# Electronic friction tensor and its Newns–Anderson closed form

## 1. Premises and conventions

1. **Nuclei.** They are classical, with coordinates $x_a$, masses $M_a$ and a potential energy $U(x)$ that excludes the electrons treated below. We write $\partial_a=\partial/\partial x_a$.
2. **Electrons.** They are independent, with a one-particle Hamiltonian $H(x)$ that is the same for both spins. $H$ is real and symmetric in a basis that does not depend on $x$. Section 6 identifies $H$ with the Kohn–Sham Hamiltonian.
3. **Reservoir.** The electron system is infinite and its spectrum is continuous. Sums over eigenstates stand for integrals, and the infinite volume is taken before the limit of zero frequency. The operators $\partial_aH$ act in a finite region.
4. **Equilibrium.** With the nuclei at rest, the electrons have one chemical potential $\mu$ and one temperature $T$, so there is no bias. The occupation is $f(\epsilon)=1/(e^{(\epsilon-\mu)/k_BT}+1)$. At $T=0$ we write $\mu=E_F$.
5. **Slow motion.** The coupling spectrum $W_{ab}$ of Eq. (4) is smooth on an energy scale $E_c$, and the response it generates is differentiable at zero frequency. Nuclear frequencies obey $\hbar\omega\ll E_c$. The displacement during the time $\hbar/E_c$ is small enough for first-order perturbation theory.

Traces run over the orbital states of one spin. Forces, response functions and friction are therefore **per spin** unless stated otherwise. Time dependence is written $e^{-i\omega t}$.

The one-particle density matrix $\rho$ and the Ehrenfest force of the electrons obey

$$i\hbar\,\dot\rho=[H,\rho],\qquad F_a=-\mathrm{Tr}[\rho\,\partial_aH].\tag{1}$$

The friction tensor $\gamma_{ab}$ is defined by the part of $F_a$ that is linear in the velocities, $-\sum_b\gamma_{ab}\dot x_b$.

## 2. Linear response of the force

Fix a configuration $x$ and add a small displacement $u_be^{-i\omega t}$, switched on slowly from the remote past. The switching gives $\omega$ a positive infinitesimal imaginary part. Write $H_a=\partial_aH$, $H|n\rangle=\epsilon_n|n\rangle$ and $f_n=f(\epsilon_n)$, all at $x$.

The perturbation is $V=\sum_bH_bu_b$. Put $\rho=f(H)+\rho^{(1)}e^{-i\omega t}$ in Eq. (1) and keep the first order:

$$(\hbar\omega+i0)\,\rho^{(1)}=[H,\rho^{(1)}]+[V,f(H)].$$

In the eigenbasis the two commutators have the elements $(\epsilon_m-\epsilon_n)\rho^{(1)}_{mn}$ and $(f_n-f_m)V_{mn}$. Hence

$$\rho^{(1)}_{mn}=\frac{f_n-f_m}{\hbar\omega+\epsilon_n-\epsilon_m+i0}\,V_{mn}.\tag{2}$$

The force changes through $\rho$ and through $\partial_aH$. Adding both contributions,

$$F_a^{(1)}=-\sum_b\Big\{\mathrm{Tr}[f(H)\,\partial_a\partial_bH]+\Pi_{ab}(\omega)\Big\}u_b,\qquad 
\Pi_{ab}(\omega)=\sum_{n,m}\frac{(f_n-f_m)(H_a)_{nm}(H_b)_{mn}}{\hbar\omega+\epsilon_n-\epsilon_m+i0}.\tag{3}$$

Collect the matrix elements in the coupling spectrum

$$W_{ab}(\epsilon_1,\epsilon_2)=\mathrm{Tr}[H_a\,\delta(\epsilon_2-H)\,H_b\,\delta(\epsilon_1-H)]
=\sum_{n,m}(H_a)_{nm}(H_b)_{mn}\,\delta(\epsilon_1-\epsilon_n)\,\delta(\epsilon_2-\epsilon_m).\tag{4}$$

By premise 2 the eigenstates can be chosen real, so each $(H_a)_{nm}$ is real and symmetric in $n,m$. Thus $W_{ab}$ is real, symmetric in $a,b$, and symmetric in $\epsilon_1,\epsilon_2$. Equation (3) becomes

$$\Pi_{ab}(\omega)=\iint d\epsilon_1\,d\epsilon_2\,W_{ab}(\epsilon_1,\epsilon_2)\,\frac{f(\epsilon_1)-f(\epsilon_2)}{\hbar\omega+\epsilon_1-\epsilon_2+i0}.\tag{5}$$

Exchanging $\epsilon_1$ and $\epsilon_2$ shows that $\Pi_{ab}(-\omega)=\Pi_{ab}(\omega)^*$. The real part is even in $\omega$ and the imaginary part is odd.

## 3. Expansion in frequency

**Zeroth order.** At $\omega=0$ the fraction in Eq. (2) is the difference quotient $(f_n-f_m)/(\epsilon_n-\epsilon_m)$. This is the first-order change of the matrix function $f(H)$ under $H\to H+V$. The static terms of Eq. (3) therefore describe the force of instantaneous equilibrium,

$$-\mathrm{Tr}[f(H)\,\partial_aH]=-\partial_a\Omega,\qquad \Omega=-k_BT\,\mathrm{Tr}\ln\big(1+e^{-(H-\mu)/k_BT}\big).$$

This force is a gradient and does no work around a closed path.

**First order.** The real part of $\Pi_{ab}$ is even and differentiable, so its slope at $\omega=0$ vanishes. For the imaginary part use $\mathrm{Im}\,(y+i0)^{-1}=-\pi\delta(y)$ in Eq. (5):

$$\mathrm{Im}\,\Pi_{ab}(\omega)=-\pi\int d\epsilon\,[f(\epsilon)-f(\epsilon+\hbar\omega)]\,W_{ab}(\epsilon,\epsilon+\hbar\omega).\tag{6}$$

The integral counts electron–hole pairs of energy $\hbar\omega$. For $\omega\to0$ the bracket tends to $\hbar\omega\,(-\partial f/\partial\epsilon)$. Hence $\Pi_{ab}(\omega)=\Pi_{ab}(0)-i\omega\gamma_{ab}+o(\omega)$, with

$$\boxed{\gamma_{ab}=\pi\hbar\int d\epsilon\,\Big(-\frac{\partial f}{\partial\epsilon}\Big)\,\mathrm{Tr}\big[\partial_aH\,\delta(\epsilon-H)\,\partial_bH\,\delta(\epsilon-H)\big]}\tag{7}$$

At $T=0$ the bracket in Eq. (6) restricts $\epsilon$ to a window of width $\hbar\omega$ below $E_F$. This gives $\gamma_{ab}=\pi\hbar W_{ab}(E_F,E_F)$, which is Eq. (7) with $-\partial f/\partial\epsilon=\delta(\epsilon-E_F)$.

The new term contributes $+i\omega\sum_b\gamma_{ab}u_b$ to Eq. (3), and the velocity amplitude is $-i\omega u_b$. By premise 5 the expansion can be made about the current position at each instant. To first order in velocity,

$$F_a=-\partial_a\Omega-\sum_b\gamma_{ab}(x)\,\dot x_b.\tag{8}$$

Equation (7) is thus the friction tensor. For Cartesian coordinates its unit is mass per time.

## 4. Symmetry and sign

A cyclic shift inside the trace of Eq. (7) exchanges $a$ and $b$, so $\gamma_{ab}=\gamma_{ba}$.

Take any real vector $q_a$ and put $B=\sum_aq_aH_a$. Then

$$\sum_{a,b}q_aq_b\,W_{ab}(\epsilon,\epsilon)=\sum_{n,m}|B_{nm}|^2\,\delta(\epsilon-\epsilon_n)\,\delta(\epsilon-\epsilon_m)\ge0.$$

Since $-\partial f/\partial\epsilon\ge0$, the tensor is positive semidefinite. With $q_a=\dot x_a$, the power $\sum_{a,b}\gamma_{ab}\dot x_a\dot x_b$ that friction transfers from the nuclei to the electrons is non-negative.

## 5. Random force

Hold the nuclei at $x$, and let $c_n^\dagger$ create an electron in $|n\rangle$. The force operator minus its mean is, in the Heisenberg picture,

$$\delta\hat F_a(t)=-\sum_{n,m}(H_a)_{nm}\,e^{i(\epsilon_n-\epsilon_m)t/\hbar}\big(c_n^\dagger c_m-\langle c_n^\dagger c_m\rangle\big).$$

The equilibrium state of independent electrons obeys Wick's theorem. Subtracting the means leaves one contraction:

$$\langle\delta\hat F_a(t)\,\delta\hat F_b(0)\rangle=\sum_{n,m}(H_a)_{nm}(H_b)_{mn}\,f_n(1-f_m)\,e^{i(\epsilon_n-\epsilon_m)t/\hbar}.$$

The opposite operator order has $f_m(1-f_n)$ in place of $f_n(1-f_m)$. We define the correlation $\langle\delta F_a(t)\,\delta F_b(0)\rangle$ of the classical random force as the mean of the two orders, which is real. Its spectrum $S_{ab}(\omega)$ is its integral over $t$ with the weight $e^{i\omega t}$. The time integral gives $2\pi\hbar\,\delta(\hbar\omega+\epsilon_n-\epsilon_m)$. With $f_+=f(\epsilon+\hbar\omega)$,

$$S_{ab}(\omega)=\pi\hbar\int d\epsilon\,\big[f(1-f_+)+f_+(1-f)\big]\,W_{ab}(\epsilon,\epsilon+\hbar\omega).\tag{9}$$

The two products in the bracket have the ratio $f(1-f_+)/[f_+(1-f)]=e^{\hbar\omega/k_BT}$ and the difference $f-f_+$. Their sum is therefore $(f-f_+)\coth(\hbar\omega/2k_BT)$. Comparison with Eq. (6) gives the fluctuation–dissipation relation

$$S_{ab}(\omega)=-\hbar\coth\Big(\frac{\hbar\omega}{2k_BT}\Big)\,\mathrm{Im}\,\Pi_{ab}(\omega).\tag{10}$$

For $\hbar\omega\ll E_c$ we have $-\mathrm{Im}\,\Pi_{ab}=\omega\gamma_{ab}$. If also $\hbar\omega\ll k_BT$, the hyperbolic cotangent tends to $2k_BT/\hbar\omega$ and the spectrum is flat, $S_{ab}=2k_BT\gamma_{ab}$. On times long compared with both $\hbar/E_c$ and $\hbar/k_BT$,

$$\boxed{\langle\delta F_a(t)\,\delta F_b(0)\rangle=2k_BT\,\gamma_{ab}\,\delta(t)}\tag{11}$$

The two spins are independent, so their mean forces add and their correlations add. The nuclei obey the Langevin equation

$$M_a\ddot x_a=-\partial_a(U+2\Omega)-2\sum_b\gamma_{ab}\dot x_b+R_a(t),\qquad\langle R_a(t)R_b(0)\rangle=4k_BT\,\gamma_{ab}\,\delta(t).\tag{12}$$

## 6. Interacting electrons in adiabatic TDDFT

Take a spin-unpolarised system with a local Kohn–Sham potential $v_s$. Let the Hartree plus exchange–correlation kernel $\mathcal K$ be real, symmetric and independent of frequency. Products below are operator products in position space.

The nuclei couple to the density $n$ through the external potential, with the force $-\int d^3r\,n\,\partial_av_{\rm ext}$. The role of $2\Pi_{ab}$ is then played by $\langle\partial_av_{\rm ext}|\chi(\omega)|\partial_bv_{\rm ext}\rangle$, where $\chi$ is the density response of both spins. It is tied to the Kohn–Sham response $\chi_s$ by the Dyson equation

$$\chi=\chi_s+\chi_s\mathcal K\chi.$$

Differentiation at fixed $\mathcal K$ gives $(1-\chi_s\mathcal K)\,\partial_\omega\chi=(\partial_\omega\chi_s)(1+\mathcal K\chi)$. The Dyson equation also gives $(1-\chi_s\mathcal K)(1+\chi\mathcal K)=1$. Therefore

$$\partial_\omega\chi=(1+\chi\mathcal K)\,(\partial_\omega\chi_s)\,(1+\mathcal K\chi).\tag{13}$$

At $\omega=0$ the right factor turns the bare perturbation into the self-consistent one: $(1+\mathcal K\chi)\,\partial_bv_{\rm ext}=\partial_bv_s$. The left factor is its transpose, because $\chi(0)$ and $\mathcal K$ are symmetric. So

$$\langle\partial_av_{\rm ext}|\partial_\omega\chi|\partial_bv_{\rm ext}\rangle_{\omega=0}=\langle\partial_av_s|\partial_\omega\chi_s|\partial_bv_s\rangle_{\omega=0}.$$

The right side is twice the slope of Eq. (3) for $H_a=\partial_av_s$. Equation (7) therefore holds in adiabatic TDDFT, with $H$ the static Kohn–Sham Hamiltonian and $\partial_aH$ its self-consistent derivative.

## 7. Newns–Anderson level between two electrodes

### Model

Take one coordinate $x$, and let a prime denote $d/dx$. One orbital $|d\rangle$ of energy $\epsilon_d(x)$ couples to electrodes $l=L,R$. Their states $|\epsilon,l\rangle$ are normalised to a delta function in energy, and their Hamiltonian $H_{\rm el}$ does not depend on $x$. The couplings $v_l(x)$ are real and independent of energy. With $|w_l\rangle=\int d\epsilon\,|\epsilon,l\rangle$,

$$H=H_{\rm el}+\epsilon_d|d\rangle\langle d|+\sum_lv_l\big(|d\rangle\langle w_l|+|w_l\rangle\langle d|\big).\tag{14}$$

The bands are symmetric about $\mu$, and their width is sent to infinity in the friction (wide-band limit). The adiabatic potential $U+2\Omega$ is treated as a given function. The principal value in the electrode Green function then vanishes:

$$g=\langle w_l|(\epsilon+i0-H_{\rm el})^{-1}|w_l\rangle=\int\frac{d\epsilon_1}{\epsilon-\epsilon_1+i0}=-i\pi.$$

Write $v_L=v\cos\theta$ and $v_R=v\sin\theta$, and define at the given $x$

$$|w\rangle=\cos\theta\,|w_L\rangle+\sin\theta\,|w_R\rangle,\qquad|p\rangle=-\sin\theta\,|w_L\rangle+\cos\theta\,|w_R\rangle.$$

The level couples to $|w\rangle$ with strength $v$, and the channel $|p\rangle$ is decoupled. Differentiating Eq. (14) in the fixed basis and then rotating,

$$H'=\epsilon_d'|d\rangle\langle d|+v'\big(|d\rangle\langle w|+|w\rangle\langle d|\big)+v\theta'\big(|d\rangle\langle p|+|p\rangle\langle d|\big).\tag{15}$$

### Green function and phase shift

Let $G=(\epsilon+i0-H)^{-1}$. Its Dyson equation reads $(\epsilon-\epsilon_d)G_{dd}=1+vG_{wd}$, $G_{wd}=gvG_{dd}$ and $G_{ww}=g+gvG_{dw}$. With the **half** width $\Delta=\pi v^2$,

$$G_{dd}=\frac1{\epsilon-\epsilon_d+i\Delta},\quad G_{dw}=-i\pi vG_{dd},\quad G_{ww}=-i\pi-\pi\Delta G_{dd},\quad G_{pp}=-i\pi.\tag{16}$$

Define the angle $\delta_\epsilon$ between $0$ and $\pi$ by

$$\cot\delta_\epsilon=\frac{\epsilon_d-\epsilon}{\Delta},\qquad\text{so that}\qquad G_{dd}=-\frac{\sin\delta_\epsilon}{\Delta}\,e^{i\delta_\epsilon}.\tag{17}$$

The scattering matrix element of the coupled channel is $1-2\pi iv^2G_{dd}=e^{2i\delta_\epsilon}$, so $\delta_\epsilon$ is the phase shift. The spectral function of the level is

$$A(\epsilon)=-\frac1\pi\,\mathrm{Im}\,G_{dd}=\frac{\Delta/\pi}{(\epsilon-\epsilon_d)^2+\Delta^2}=\frac{\sin^2\delta_\epsilon}{\pi\Delta}=\frac1\pi\frac{\partial\delta_\epsilon}{\partial\epsilon}.$$

Integration up to $E_F$ gives the occupation per spin at $T=0$, $n_d=\delta_F/\pi$, where $\delta_F$ is the phase shift at $E_F$. Differentiating the first of Eqs. (17) with respect to $x$ at fixed $\epsilon$,

$$\delta_\epsilon'=-\frac{\epsilon_d'}{\Delta}\sin^2\delta_\epsilon+\frac{\Delta'}{\Delta}\sin\delta_\epsilon\cos\delta_\epsilon=-\pi A(\epsilon)\Big[\epsilon_d'-(\epsilon_d-\epsilon)\frac{\Delta'}{\Delta}\Big].\tag{18}$$

### The trace

By Eq. (15) the trace needs the elements of $D=\delta(\epsilon-H)=-\mathrm{Im}\,G/\pi$ among $d$, $w$ and $p$. Equations (16) and (17) give

$$D_{dd}=\frac{\sin^2\delta_\epsilon}{\pi^2v^2},\quad D_{dw}=-\frac{\sin\delta_\epsilon\cos\delta_\epsilon}{\pi v},\quad D_{ww}=\cos^2\delta_\epsilon,\quad D_{pp}=1,\quad D_{dp}=D_{wp}=0.$$

In the order $(d,w,p)$ this matrix is $\phi\phi^{\mathsf T}+\psi\psi^{\mathsf T}$, with

$$\phi=\Big(\frac{\sin\delta_\epsilon}{\pi v},\,-\cos\delta_\epsilon,\,0\Big)^{\mathsf T},\qquad\psi=(0,0,1)^{\mathsf T}.$$

Let $H'$ now stand for the matrix of coefficients in Eq. (15). Then

$$\mathrm{Tr}[H'DH'D]=(\phi^{\mathsf T}H'\phi)^2+2(\phi^{\mathsf T}H'\psi)^2+(\psi^{\mathsf T}H'\psi)^2.$$

The last term is zero, and $\phi^{\mathsf T}H'\psi=\theta'\sin\delta_\epsilon/\pi$. For the first term use $2v'/v=\Delta'/\Delta$ and Eq. (18):

$$\phi^{\mathsf T}H'\phi=\frac{\epsilon_d'\sin^2\delta_\epsilon}{\pi\Delta}-\frac{2v'}{\pi v}\sin\delta_\epsilon\cos\delta_\epsilon=-\frac{\delta_\epsilon'}{\pi}.$$

Insertion in Eq. (7) gives

$$\gamma=\frac\hbar\pi\int d\epsilon\,\Big(-\frac{\partial f}{\partial\epsilon}\Big)\Big[(\delta_\epsilon')^2+2(\theta')^2\sin^2\delta_\epsilon\Big].\tag{19}$$

### Closed forms

Let the ratio $v_R/v_L$ be independent of $x$, so that $\theta'=0$. A single electrode is the special case $\theta=0$. At $T=0$, Eq. (19) reduces to

$$\boxed{\gamma=\frac\hbar\pi\Big(\frac{d\delta_F}{dx}\Big)^2=\pi\hbar\Big(\frac{dn_d}{dx}\Big)^2}\tag{20}$$

Under these conditions the friction vanishes where the occupation is stationary in $x$. If the width is also constant, Eq. (18) gives $\delta_F'=-\pi A(E_F)\,\epsilon_d'$, and

$$\boxed{\gamma=\pi\hbar\Big(\frac{d\epsilon_d}{dx}\Big)^2A(E_F)^2}\tag{21}$$

Put $\xi=\epsilon_d-E_F$. At fixed slope and width, Eq. (21) is largest at $\xi=0$, where it equals $\hbar(\epsilon_d')^2/\pi\Delta^2$. It falls as $\xi^{-4}$ for $|\xi|\gg\Delta$.

For constant couplings and $T>0$, Eq. (19) is the thermal average of $\pi\hbar(\epsilon_d')^2A^2$. Keep $\mu=E_F$ and take $k_BT\ll\Delta$. The Sommerfeld expansion adds $(\pi^2/6)(k_BT)^2\,\partial_\epsilon^2(A^2)$ to $A^2$, so that

$$\frac{\gamma(T)}{\gamma(0)}=1+\frac{2\pi^2}{3}(k_BT)^2\,\frac{5\xi^2-\Delta^2}{(\xi^2+\Delta^2)^2}+O(T^4).\tag{22}$$

## 8. Illustration: one level and one mode between Au electrodes

Each electrode is modelled by a wide band. Its Fermi level lies 5.33 eV below the vacuum level, the work function of Au(111) (compiled value, Patra 2017). The temperature is 300 K, with $\mu=E_F$. The remaining parameters are assumed, so the results belong to the model.

- The adiabatic potential is harmonic about $x=0$, with an assumed quantum $\hbar\omega_0$ of 10 meV and an assumed mass $M$ of 100 amu.
- At $x=0$ the level lies an assumed 5.0 eV below the same vacuum level, with an assumed slope $\epsilon_d'$ of 0.5 eV/Å.
- At $x=0$ the assumed half width $\Delta$ is 0.5 eV, shared equally between the partial widths $\Delta_l=\pi v_l^2$.
- Where the partial widths vary, they do so exponentially, with an assumed constant $\kappa$ of 1 Å$^{-1}$.

Then $\xi$ is 0.330 eV, $\delta_F$ is 0.987 rad, $n_d$ is 0.314 and $A(E_F)$ is 0.443 eV$^{-1}$.

The spectrum varies on the scale $E_c=\Delta$. The ratio $\hbar\omega_0/\Delta$ is 0.020. At the thermal velocity $\sqrt{k_BT/M}$, the level shifts during the time $\hbar/\Delta$ by the fraction 0.0021 of $\Delta$, and a varying partial width changes by the fraction 0.0021. All three numbers are small, as premise 5 requires.

Consider three dependences of the contacts on $x$:

- **A.** Both partial widths are constant, and Eq. (21) applies at $T=0$.
- **B.** Both vary as $e^{-\kappa x}$. Then $\Delta'=-\kappa\Delta$ and $\theta'=0$, and Eq. (20) applies at $T=0$.
- **C.** $\Delta_L\propto e^{-\kappa x}$ and $\Delta_R\propto e^{\kappa x}$, so $\tan\theta=e^{\kappa x}$. At $x=0$, $\Delta'=0$ and $\theta'=\kappa/2$, and both terms of Eq. (19) contribute.

Linearise Eq. (12) about $x=0$. The mean displacement obeys $M\ddot x+2\gamma\dot x+M\omega_0^2x=0$. In all three cases $\gamma/M<\omega_0$, so it oscillates with the envelope $e^{-\gamma t/M}$. The energy of this oscillation decays with the time constant $\tau=M/2\gamma$, which includes both spins.

| Case | $\delta_F'$ (Å$^{-1}$) | $\gamma$ per spin at $T=0$ (kg/s) | $\gamma$ per spin at 300 K (kg/s) | $\tau$ at 300 K (ps) |
|---|---|---|---|---|
| A | −0.697 | 1.63 × 10⁻¹⁵ | 1.64 × 10⁻¹⁵ | 50.5 |
| B | −1.16 | 4.49 × 10⁻¹⁵ | 4.46 × 10⁻¹⁵ | 18.6 |
| C | −0.697 | 2.80 × 10⁻¹⁵ | 2.81 × 10⁻¹⁵ | 29.5 |

In case B the rise of the level and its narrowing both lower the occupation, so the friction exceeds that of case A. Case C has the same $\delta_F'$ as case A. Its $\theta'$ term multiplies the friction at $T=0$ by 1.72.

Equation (19) at $T=0$ gives the friction at any level position, and the figure shows it against $\xi$ for the three cases at $x=0$, with $\Delta$ = 0.5 eV, $\epsilon_d'$ = 0.5 eV/Å and $\kappa$ = 1 Å$^{-1}$ held fixed. Cases A and C peak at $\xi=0$, and the $\theta'$ term keeps C above A throughout. Case B is asymmetric and vanishes at $\xi=-\epsilon_d'/\kappa$ = −0.50 eV, where the effects of the rise and the narrowing of the level cancel and the occupation is stationary in $x$.

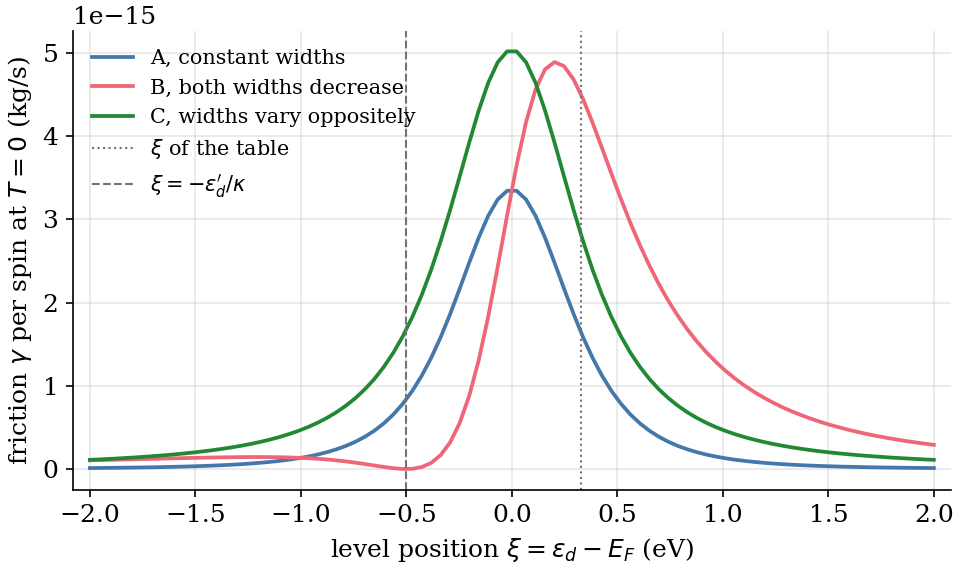

For case A the integral (19) gives $\gamma(T)/\gamma(0)$ = 1.0094, and the expansion (22) gives 1.0101. At the mode frequency, Eq. (6) gives $-\mathrm{Im}\,\Pi(\omega_0)/\omega_0\gamma$ = 0.99997. Equation (9) gives $S(\omega_0)/2k_BT\gamma$ = 1.012, so the noise at this frequency lies within 2 percent of the white noise (11). The quality factor $\omega_0\tau$ of the mode in case A is 767.